# Convex-hull rule for magic heights

A film covers its substrate with $N$ complete atomic layers, $N = 0$ being the bare substrate. The questions below ask when such a flat film keeps its height and when it lowers its energy by dividing into regions of other heights.

**Conventions and premises**

- $E(N)$ is the energy per substrate area of a uniform film of $N$ layers, with its surface and interface included. At nonzero temperature $E(N)$ stands for the free energy per area of the uniform film.
- All integer heights $j \ge 0$ are allowed, and every layer holds the same number of atoms per area. Fixed volume then means fixed mean height.
- A split assigns area fractions $f_j \ge 0$ to a finite number of heights, with $\sum_j f_j = 1$ and $\sum_j j f_j = N$.
- Step energies, interactions between regions and the entropy of arranging the regions are set to zero. A split therefore has the energy $\sum_j f_j E(j)$ per area.
- A flat film is *stable* if no split has a lower energy. It is *strictly stable* if every split that contains another height has a higher energy.

## Problem 1: Splitting into two heights

A flat film of $N$ layers divides into heights $k$ and $m$, with $k < N < m$. Find the area fractions and the energy change per area.

**Solution.** The conditions are $f_k + f_m = 1$ and $k f_k + m f_m = N$. They give

$$f_k = \frac{m-N}{m-k}, \qquad f_m = \frac{N-k}{m-k}.$$

The energy change is

$$G = f_k E(k) + f_m E(m) - E(N).$$

The first two terms are the value at $N$ of the straight chord from $(k, E(k))$ to $(m, E(m))$. The split therefore lowers the energy when the point $(N, E(N))$ lies above this chord.

Writing $E(N) = f_k E(N) + f_m E(N)$ and collecting terms turns $G$ into a comparison of slopes:

$$G = \frac{(N-k)(m-N)}{m-k}\left[\frac{E(m)-E(N)}{m-N} - \frac{E(N)-E(k)}{N-k}\right].$$

The prefactor is positive. The flat film resists this split, $G \ge 0$, when the slope from $N$ up to $m$ is at least the slope from $k$ up to $N$.

## Problem 2: Energies proportional to thickness

Show that adding $a + bN$ to $E(N)$ changes no splitting energy. Then evaluate $b$ for a uniformly strained silver film with a (001) surface.

**Solution.** The added terms change the energy difference between a split and the flat film by

$$\sum_j f_j (a + bj) - (a + bN) = a + bN - a - bN = 0.$$

The zero of energy and any bulk energy per layer thus drop out.

Coherent strain supplies such a term if every layer has the same in-plane strain $\varepsilon$ along both in-plane axes. With linear elasticity, cubic axes and normal strain $\varepsilon_z$, the energy density is

$$u = \tfrac12 C_{11}(2\varepsilon^2 + \varepsilon_z^2) + C_{12}(\varepsilon^2 + 2\varepsilon\varepsilon_z).$$

The free surface carries no normal stress, so $\partial u/\partial \varepsilon_z = C_{11}\varepsilon_z + 2C_{12}\varepsilon = 0$. Inserting $\varepsilon_z = -2C_{12}\varepsilon/C_{11}$ gives

$$u = M\varepsilon^2, \qquad M = C_{11} + C_{12} - \frac{2C_{12}^2}{C_{11}}.$$

A layer of thickness $d$ contributes $b = M\varepsilon^2 d$ per area.

For silver, $C_{11}$ = 123.99 GPa and $C_{12}$ = 93.67 GPa (compiled room-temperature values, Blaschke). They give $M$ = 76.1 GPa. With an assumed strain of 0.01 and an assumed layer thickness of 0.2 nm, $b$ = 9.50 meV/nm² per layer. This energy grows with thickness, yet it favors no height over a split at the same mean height.

## Problem 3: The test against neighboring heights

Derive the condition for stability against a split into $N-1$ and $N+1$ layers.

**Solution.** With $k = N-1$ and $m = N+1$, both fractions are $1/2$, and Problem 1 gives

$$G = \tfrac12 D(N), \qquad D(N) = E(N+1) + E(N-1) - 2E(N).$$

Stability against all splits includes stability against this one. Hence $D(N) \ge 0$ is a necessary condition. It compares $E(N)$ with one chord, whereas stability involves every chord that spans $N$.

## Problem 4: The hull rule

The lower convex hull $H(x)$ is the largest convex function that satisfies $H(j) \le E(j)$ at every height $j$. Assume that some straight line lies below all points $(j, E(j))$, so that $H$ exists. Show for $N \ge 1$ that the flat film is stable if and only if $E(N) = H(N)$.

**Solution.**

*From the hull to stability.* Let $E(N) = H(N)$. For any split, $E(j) \ge H(j)$ and Jensen's inequality for the convex function $H$ give

$$\sum_j f_j E(j) \ge \sum_j f_j H(j) \ge H\Big(\sum_j j f_j\Big) = H(N) = E(N).$$

No split has a lower energy, whatever number of heights it contains.

*From stability to the hull.* Let the flat film be stable. It then resists every split into two heights. Define the steepest slope arriving from below and the lowest slope leaving upward, where slopes are compared with their signs:

$$s_- = \max_{k<N}\frac{E(N)-E(k)}{N-k}, \qquad s_+ = \inf_{m>N}\frac{E(m)-E(N)}{m-N}.$$

Here "steepest" means the largest signed value. By Problem 1, resistance to all two-height splits means $s_- \le s_+$. Choose a slope $\mu$ with $s_- \le \mu \le s_+$ and draw the line

$$L(j) = E(N) + \mu(j-N).$$

The definition of $s_+$ gives $E(j) \ge L(j)$ for $j > N$, and that of $s_-$ gives the same for $j < N$. A straight line is convex, so $L$ is one of the convex functions below the points, and $H(N) \ge L(N) = E(N)$. Since $H(N) \le E(N)$ by definition, the two are equal.

**Working form of the rule.** The proof gives a test that needs no drawing:

$$\text{flat film stable} \iff s_- \le s_+.$$

If $s_- < s_+$, a slope $\mu$ strictly between them puts every other point above the line. Every split that contains another height then costs energy, and the film is strictly stable.

The slope $\mu$ also has a physical reading. The inequality $E(j) \ge L(j)$ is the same as $E(j) - \mu j \ge E(N) - \mu N$. A reservoir that supplies material at the energy $\mu$ per area and layer therefore finds no height of lower total energy than $N$.

## Problem 5: How the neighbor test can mislead

Find the shortest chord under which a height can pass the neighbor test and still be unstable. Show also that the neighbor test suffices if every height $N \ge 1$ passes it.

**Solution.** A chord that spans two layers has one height in its interior, and for that height the chord is the neighbor test itself. The shortest chord that can reveal something new spans three layers, from $k$ to $k+3$.

Let the energies at $k+1$ and $k+2$ exceed the chord by $p$ and $q$. The linear chord drops out of second differences, so

$$D(k+1) = q - 2p, \qquad D(k+2) = p - 2q.$$

Take $p > 0$ and $q \ge 2p$. Height $k+1$ passes the neighbor test, since $D(k+1) \ge 0$. A split into $k$ and $k+3$ nevertheless changes its energy by $-p < 0$. The neighbor test is therefore not sufficient. In this example the adjacent height fails it, because $D(k+2) \le -3p < 0$.

Now let $D(j) \ge 0$ for all $j \ge 1$. The increments $E(j+1) - E(j)$ then never decrease with $j$. Each slope arriving at $N$ from below is a mean of increments up to $E(N) - E(N-1)$, and each slope leaving upward is a mean of increments from $E(N+1) - E(N)$ on. Hence $s_- \le s_+$ at every $N \ge 1$, and all these heights are stable. Passing the test at one height does not prove that height stable; the whole sequence passing it proves stability throughout.

## Problem 6: Ag(001) on Fe(001) near five layers

Treat a model of a silver film with a (001) surface on Fe(001). The energies $E(N)$ in the table are assumed, with the terms linear in $N$ removed as Problem 2 permits. Decide which films from three to seven layers are stable, and find the lowest-energy state of a deposit with a mean height of three layers.

All energies are in meV/nm². The last column is the line $L(N)$ through the points at 2 and 5 layers.

| $N$ | $E(N)$ (assumed) | $D(N)$ | $L(N)$ |
|---|---|---|---|
| 0 | 950 | – | 460 |
| 1 | 520 | 210 | 380 |
| 2 | 300 | 155 | 300 |
| 3 | 235 | 15 | 220 |
| 4 | 185 | −75 | 140 |
| 5 | 60 | 155 | 60 |
| 6 | 90 | −70 | −20 |
| 7 | 50 | 10 | −100 |
| 8 | 20 (assumed) | – | −180 |

Beyond these assumed energies for 0 to 8 layers, the model assumes $E(N) \ge 0$ for $N \ge 9$.

**Solution.**

*Five layers.* The largest slope arriving from below comes from $k = 2$:

$$s_- = \frac{E(5)-E(2)}{3}.$$

Its value is −80 meV/nm² per layer. Among the tabulated heights above 5, the smallest slope leaving upward is −13.3 meV/nm² per layer, reached at $m = 8$. For $m \ge 9$ the bound $E(m) \ge 0$ gives

$$\frac{E(m)-E(5)}{m-5} \ge -\frac{E(5)}{4},$$

which is −15 meV/nm² per layer. Every upward slope thus exceeds $s_-$, and the five-layer film is strictly stable against all splits.

*Three layers.* Here $D(3) > 0$, so a split into 2 and 4 layers costs 7.5 meV/nm². The table shows $E(3) > L(3)$, however. A split into 2 and 5 layers has the fractions $f_2 = 2/3$ and $f_5 = 1/3$, and it changes the energy by

$$G = \tfrac23 E(2) + \tfrac13 E(5) - E(3),$$

which is −15 meV/nm². The three-layer film passes the neighbor test and is unstable.

This split is also the lowest-energy state. The line $L$ lies below the energies of all tabulated heights except 2 and 5, where it touches them. For $N \ge 9$ it is negative and so lies below the assumed bound. Any split with mean height 3 therefore has at least the energy $L(3)$, and it reaches this value when it contains heights 2 and 5 alone. In the model, the lowest-energy state of a three-layer deposit has two thirds of its area at two layers and one third at five.

*Four layers.* $D(4) < 0$ already shows instability. A split into 3 and 5 layers changes the energy by −37.5 meV/nm², and one into 2 and 5 layers by −45 meV/nm². The same line $L$ shows that the second split is the lowest-energy state.

*Six and seven layers.* Both can split into 5 and 8 layers. The energy changes are

$$G_6 = \tfrac23 E(5) + \tfrac13 E(8) - E(6), \qquad G_7 = \tfrac13 E(5) + \tfrac23 E(8) - E(7),$$

with the values −43.3 and −16.7 meV/nm². Both films are unstable, although seven layers pass the neighbor test with $D(7) > 0$.

The energies at 3, 4, 6 and 7 layers lie above the two chords that meet at $N = 5$, and the height of each point above its chord is the energy gained by the split into the chord's end points. Plotted are the assumed energies $E(N)$ of the table from 2 to 8 layers, with the chords from 2 to 5 and from 5 to 8 layers. The separately marked films of 3 and 7 layers pass the neighbor test, yet they too lie above a chord.

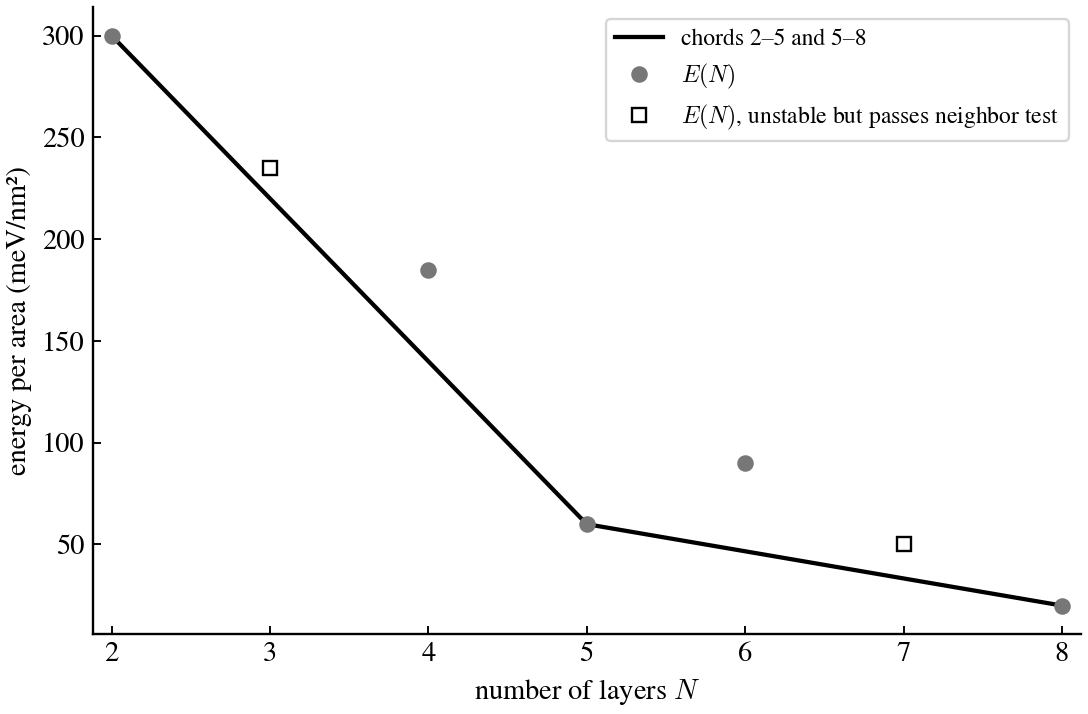

*Effect of strain.* Adding the strain energy $bN$ of Problem 2 raises every slope by the same $b$. The order of $s_-$ and $s_+$ stays as it was, and the three-layer film still gains the same energy by splitting.

Between three and seven layers, the model has one magic height: $N = 5$. The neighbor test alone would have accepted 3, 5 and 7.